\appendix
\section{Sign and size of the basis-set superposition error}

\subsection{General statement}

Consider a complex of fragments $A$ and $B$ with clamped nuclei, a nonrelativistic Hamiltonian and basis functions attached to the nuclei. We use atomic units (bohr $a_0$, hartree $E_{\mathrm h}$), and a negative binding energy means attraction. Let $E_X^Y(Q)$ be the energy of system $X$ in basis $Y$ at the geometry $Q$ that it has in the complex. For a fragment, the superscript $AB$ means that the partner's functions are present as ghosts, without the partner's nuclei and electrons. Each energy is taken to be the minimum of the Rayleigh quotient over a trial set that retains all its members when the basis is enlarged. This premise holds for Hartree--Fock theory at its global minimum and for full configuration interaction.

With $Q_X^0$ the equilibrium geometry of the isolated fragment in its own basis, the uncorrected binding energy is
\begin{equation}
\Delta E_{\mathrm{raw}}=E_{AB}^{AB}(Q)-E_A^A(Q_A^0)-E_B^B(Q_B^0).
\end{equation}
Ghosts enlarge the trial set of a fragment, and a complete basis, marked $\infty$, contains the enlarged set. The ghost lowering $\delta_X$ therefore obeys
\begin{equation}
0\le\delta_X\equiv E_X^X(Q)-E_X^{AB}(Q)\le E_X^X(Q)-E_X^\infty(Q).
\label{eq:bsse-bound}
\end{equation}
The counterpoise binding energy is defined by evaluating the interaction in one common basis and adding the deformation energies $D_X$:
\begin{equation}
\begin{split}
\Delta E_{\mathrm{CP}}&=E_{AB}^{AB}(Q)-E_A^{AB}(Q)-E_B^{AB}(Q)+D_A+D_B,\\
D_X&=E_X^X(Q)-E_X^X(Q_X^0).
\end{split}
\end{equation}
The $D_X$ are taken in the monomer bases because $Q_X^0$ specifies no ghost positions. Subtraction gives
\begin{equation}
\Delta E_{\mathrm{CP}}=\Delta E_{\mathrm{raw}}+\delta_A+\delta_B\ge\Delta E_{\mathrm{raw}}.
\label{eq:bsse-cp}
\end{equation}
The superposition error, defined as $\Delta E_{\mathrm{raw}}-\Delta E_{\mathrm{CP}}$, is thus negative or zero, and its magnitude is bounded by the sum of the fragments' basis errors.

\subsection{One function and one ghost}

Let $A$ have one electron, Hamiltonian $h_A$ and one basis function $a$, and add one ghost $g$. Both functions are real and normalised, with overlap $S=\langle g|a\rangle$ and $|S|<1$. Define
\begin{equation}
\begin{gathered}
E_a=\langle a|h_A|a\rangle,\quad H_{ga}=\langle g|h_A|a\rangle,\quad H_{gg}=\langle g|h_A|g\rangle,\\
\rho=H_{ga}-SE_a=\langle g|h_A-E_a|a\rangle.
\end{gathered}
\end{equation}
The quantity $\rho$ is the projection on the ghost of the residual $(h_A-E_a)a$. In the orthonormal basis formed by $a$ and $(g-Sa)/\sqrt{1-S^2}$, the Hamiltonian is
\begin{equation}
\begin{pmatrix}E_a&v\\ v&E_g\end{pmatrix},\qquad
v=\frac{\rho}{\sqrt{1-S^2}},\qquad
\omega\equiv E_g-E_a=\frac{H_{gg}-E_a-2S\rho}{1-S^2},
\label{eq:bsse-matrix}
\end{equation}
where $E_g$ is the energy of the orthogonalised ghost. Writing the lower eigenvalue as $E_a-\delta$ turns the secular equation into $\delta(\delta+\omega)=v^2$, so that
\begin{equation}
\delta=\tfrac12\left(\sqrt{\omega^2+4v^2}-\omega\right)\ge0.
\label{eq:bsse-delta}
\end{equation}
For $\omega>0$ the term of second order in $v$ is
\begin{equation}
\delta_2=\frac{v^2}{\omega}=\frac{(H_{ga}-SE_a)^2}{(1-S^2)(E_g-E_a)}
=\delta\left(1+\frac{\delta}{\omega}\right).
\label{eq:bsse-second}
\end{equation}
The last form follows from the secular equation and shows that $\delta_2$ exceeds $\delta$ by the fraction $\delta/\omega$. If $a$ is the ground-state eigenfunction of $h_A$, then $\rho=0$ for every ghost, the variational principle gives $\omega\ge0$, and $\delta=0$.

\subsection{Two hydrogen atoms}

Place two protons a distance $R$ apart, with one Slater function of exponent $\zeta$ on each:
\begin{equation}
a=\sqrt{\zeta^3/\pi}\,e^{-\zeta r_A},\qquad b=\sqrt{\zeta^3/\pi}\,e^{-\zeta r_B}.
\end{equation}
Here $r_A$ and $r_B$ are the distances from the protons, and $g=b$ is the ghost of atom $A$. Atoms have no internal geometry, so $D_A=D_B=0$, and symmetry gives $\delta_A=\delta_B=\delta$. Applying $h_A=-\tfrac12\nabla^2-1/r_A$ to $a$ and using $\langle a|r_A^{-1}|a\rangle=\zeta$ yields
\begin{equation}
E_a=\tfrac12\zeta^2-\zeta,\qquad (h_A-E_a)\,a=(\zeta-1)\left(r_A^{-1}-\zeta\right)a.
\end{equation}
At $\zeta=1$ the function $a$ is the hydrogen ground state, of energy $-\tfrac12$. The basis error on the right of Eq.~\eqref{eq:bsse-bound} is $E_a+\tfrac12=\tfrac12(\zeta-1)^2$.

With $w=\zeta R$, integration in prolate spheroidal coordinates gives
\begin{equation}
\begin{aligned}
S&=e^{-w}\left(1+w+\tfrac13w^2\right),\\
W&\equiv\langle b|r_A^{-1}|a\rangle=\zeta e^{-w}(1+w),\\
U&\equiv\langle b|r_A^{-1}|b\rangle=\left[1-(1+w)e^{-2w}\right]/R.
\end{aligned}
\end{equation}
Since $\rho=(\zeta-1)(W-\zeta S)$ and $H_{gg}=\tfrac12\zeta^2-U$, the entries of Eq.~\eqref{eq:bsse-matrix} follow from
\begin{equation}
\rho=\tfrac13\zeta(1-\zeta)\,w^2e^{-w},\qquad \omega=\frac{\zeta-U-2S\rho}{1-S^2},
\end{equation}
and Eq.~\eqref{eq:bsse-second} becomes
\begin{equation}
\delta_2=\frac{\zeta^2(\zeta-1)^2\,w^4e^{-2w}}{9\,(\zeta-U-2S\rho)}.
\end{equation}
The lowering vanishes quadratically as $\zeta\to1$. For $R\to\infty$ the gap $\omega$ tends to $\zeta$, and the lowering decays as $\zeta(\zeta-1)^2w^4e^{-2w}/9$.

\subsection{The triplet energy}

Two electrons of parallel spin in two spatial functions have a single determinant. Hartree--Fock theory and full configuration interaction therefore coincide for this triplet. Let $p$ and $q$ be any two independent, real, normalised combinations of $a$ and $b$ that are mirror images of each other, with overlap $s$. The spatial wavefunction is proportional to $pq-qp$, where $pq$ stands for $p(1)q(2)$. Split the Hamiltonian as
\begin{equation}
H=h_A(1)+h_B(2)+V,\qquad V=-\frac1{r_{1B}}-\frac1{r_{2A}}+\frac1{r_{12}}+\frac1R.
\end{equation}
Because $H$ commutes with electron exchange, the triplet energy is $E_T=\langle pq-qp|H|pq\rangle/(1-s^2)$. With $\epsilon=\langle p|h_A|p\rangle$, mirror symmetry reduces it to
\begin{equation}
E_T=2\epsilon-\frac{2s\,\langle q|h_A-\epsilon|p\rangle}{1-s^2}+\mathcal V[p,q],\qquad
\mathcal V[p,q]=\frac{\langle pq-qp|V|pq\rangle}{1-s^2}.
\label{eq:bsse-triplet}
\end{equation}
The choice $p=a$, $q=b$ gives the uncorrected binding energy $E_T-2E_a$:
\begin{equation}
\begin{aligned}
\Delta E_{\mathrm{raw}}&=\mathcal V[a,b]-\frac{2S\rho}{1-S^2},\\
\mathcal V[a,b]&=\frac{J-2U+1/R-K+2SW-S^2/R}{1-S^2}.
\end{aligned}
\label{eq:bsse-raw}
\end{equation}
The Coulomb integral $J=\langle ab|r_{12}^{-1}|ab\rangle$ and Sugiura's exchange integral $K=\langle ba|r_{12}^{-1}|ab\rangle$ are
\begin{equation}
\begin{aligned}
J&=\frac1R\left[1-\left(1+\tfrac{11}{8}w+\tfrac34w^2+\tfrac16w^3\right)e^{-2w}\right],\\
K&=\frac{\zeta}{5}\left(\tfrac{25}{8}-\tfrac{23}{4}w-3w^2-\tfrac13w^3\right)e^{-2w}\\
&\quad+\frac{6\zeta}{5w}\left[S^2(\gamma+\ln w)+\bar S^2\,\mathrm{Ei}(-4w)-2S\bar S\,\mathrm{Ei}(-2w)\right],
\end{aligned}
\end{equation}
where $\bar S=e^{w}(1-w+\tfrac13w^2)$, $\gamma$ is Euler's constant and $\mathrm{Ei}(-x)=-\int_x^\infty e^{-t}\,dt/t$.

A second choice is the pair of ghost-relaxed atomic orbitals, $\tilde a\propto a+cb$ and $\tilde b\propto b+ca$. For $\rho\ne0$ the secular problem gives $c=-\delta/(\rho+S\delta)$, and the pair is independent provided $c^2\ne1$. Now $\epsilon=E_a-\delta$. The residual of $\tilde a$ is orthogonal to the whole two-function space, so the middle term of Eq.~\eqref{eq:bsse-triplet} vanishes. The determinant, and hence $E_T$, is the same for both choices, which gives
\begin{equation}
\Delta E_{\mathrm{CP}}=E_T-2(E_a-\delta)=\Delta E_{\mathrm{raw}}+2\delta=\mathcal V[\tilde a,\tilde b].
\label{eq:bsse-model}
\end{equation}
This is Eq.~\eqref{eq:bsse-cp} for the model. The dimer has no variational freedom here, and the correction acts by lowering the atomic reference energies. The corrected energy is the antisymmetrised matrix element of $V$ between atoms solved in the dimer basis. The uncorrected energy contains in addition to $\mathcal V[a,b]$ a residual term that is linear in $\zeta-1$ near $\zeta=1$.

\subsection{Numerical values}

We assume a separation $R=8\,a_0$ (4.23~\AA) to represent van der Waals contact. The assumed exponents are $\zeta=0.8$, $0.9$, $1$, $1.1$ and $1.2$. All values in Table~\ref{tab:bsse} are those of the two-function model with these assumed parameters.

\begin{table}[ht]
\centering
\caption{Ghost lowering from Eq.~\eqref{eq:bsse-delta} and triplet binding energies from Eqs.~\eqref{eq:bsse-raw} and \eqref{eq:bsse-model}. The gap $\omega$ is in $E_{\mathrm h}$, $\rho$ is in $\mathrm{m}E_{\mathrm h}$, and the last four columns are in $\mu E_{\mathrm h}$.}
\label{tab:bsse}
\begin{tabular}{crrrrrrr}
\hline
$\zeta$ & $S$ & $\rho$ & $\omega$ & $\delta$ & $\mathcal V[a,b]$ & $\Delta E_{\mathrm{raw}}$ & $\Delta E_{\mathrm{CP}}$\\
\hline
$0.8$ & $0.0350$ & $3.630$ & $0.676$ & $19.53$ & $163.12$ & $-91.13$ & $-52.08$\\
$0.9$ & $0.0190$ & $1.161$ & $0.775$ & $1.74$ & $48.46$ & $4.26$ & $7.74$\\
$1$ & $0.0102$ & $0$ & $0.875$ & $0$ & $13.82$ & $13.82$ & $13.82$\\
$1.1$ & $0.0054$ & $-0.428$ & $0.975$ & $0.19$ & $3.81$ & $8.40$ & $8.78$\\
$1.2$ & $0.0028$ & $-0.499$ & $1.075$ & $0.23$ & $1.02$ & $3.82$ & $4.28$\\
\hline
\end{tabular}
\end{table}

The projection $\rho$ changes sign at $\zeta=1$, whereas $\delta$ is positive on both sides, in agreement with Eq.~\eqref{eq:bsse-bound}. At $\zeta=0.8$ the ghost coefficient is $c=-0.00538$, and the second-order formula \eqref{eq:bsse-second} overestimates $\delta$ by 28.9 parts per million. The lowering is 0.0976\% of its upper bound, the atomic basis error of $0.020\,E_{\mathrm h}$, yet the correction $2\delta$ amounts to 43\% of $|\Delta E_{\mathrm{raw}}|$.

At this exponent the residual term, $-254.26\,\mu E_{\mathrm h}$, outweighs the positive $\mathcal V[a,b]$ and makes the uncorrected energy attractive, although the same model with the hydrogen eigenfunctions ($\zeta=1$) is repulsive by $13.82\,\mu E_{\mathrm h}$. The counterpoise correction raises the binding energy by $39.05\,\mu E_{\mathrm h}$ to $-52.08\,\mu E_{\mathrm h}$, which is still negative. Equation~\eqref{eq:bsse-cp} thus fixes the sign of the correction and puts complex and fragments in one basis, while the corrected energy continues to depend, even in sign, on the choice of that basis.

The counterpoise step of Eq.~\eqref{eq:bsse-model} adds $2\delta$ to the uncorrected triplet binding energy, and the figure shows both energies as functions of $\zeta$ at $R=8\,a_0$. The corrected curve never lies below the uncorrected one: they touch at $\zeta=1$, where $\delta=0$, and separate rapidly as the functions become more diffuse. Both pass from attraction to repulsion between $\zeta=0.8$ and $0.9$, so the correction moves the sign change to a smaller exponent without removing it.

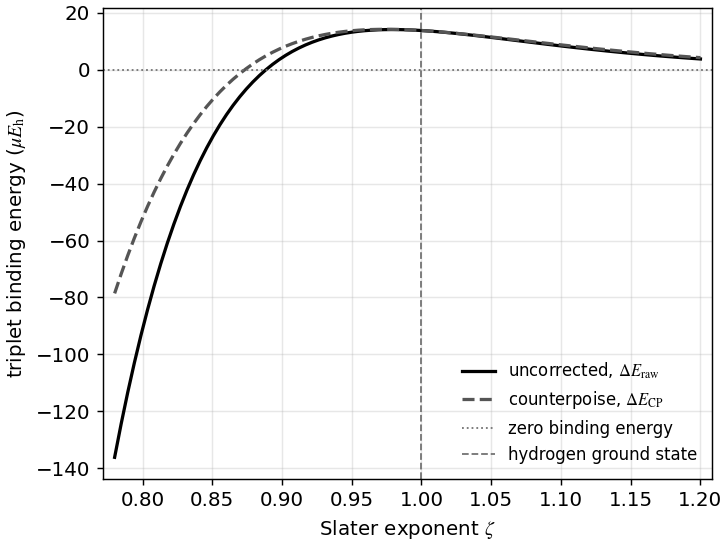

